# Conductance away from the Fermi level

Many expect the transmission at the Fermi level to fix a tunnel barrier's small-bias conductance. Here is a test at 300 K, calculated for one mode through an idealised, abrupt InAs barrier.

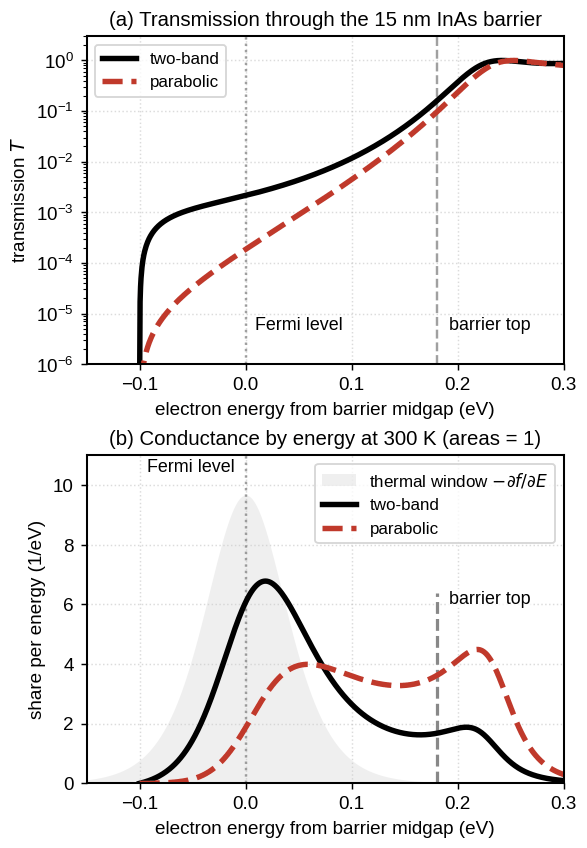

1. **In (a), read the ratio of black to red at the dotted line.** The parabolic model leaves out the valence band, so its wave decays too fast at midgap.

2. **Follow both curves to the barrier top.** They draw together, because the two dispersions agree near the conduction edge.

3. **Compare the rise from 0 to 0.1 eV.** Black gains a factor of about 5, red about 24. Over the same interval the thermal window in (b) falls by about 12. So red's share ends higher, black's lower.

4. **In (b), find red's highest point.** It lies where the grey window has all but vanished. Beyond the dip near 0.14 eV, transmission climbs faster than the thermal weight falls; as it levels off towards 1, the weight wins.

5. **Don't compare conductances by height in (b).** Each area is scaled to 1. Before scaling, the two-band total is 3.6 times the parabolic one, well below the ratio from step 1. Most of the conductance comes from above the Fermi level, where the models differ less than they do at midgap.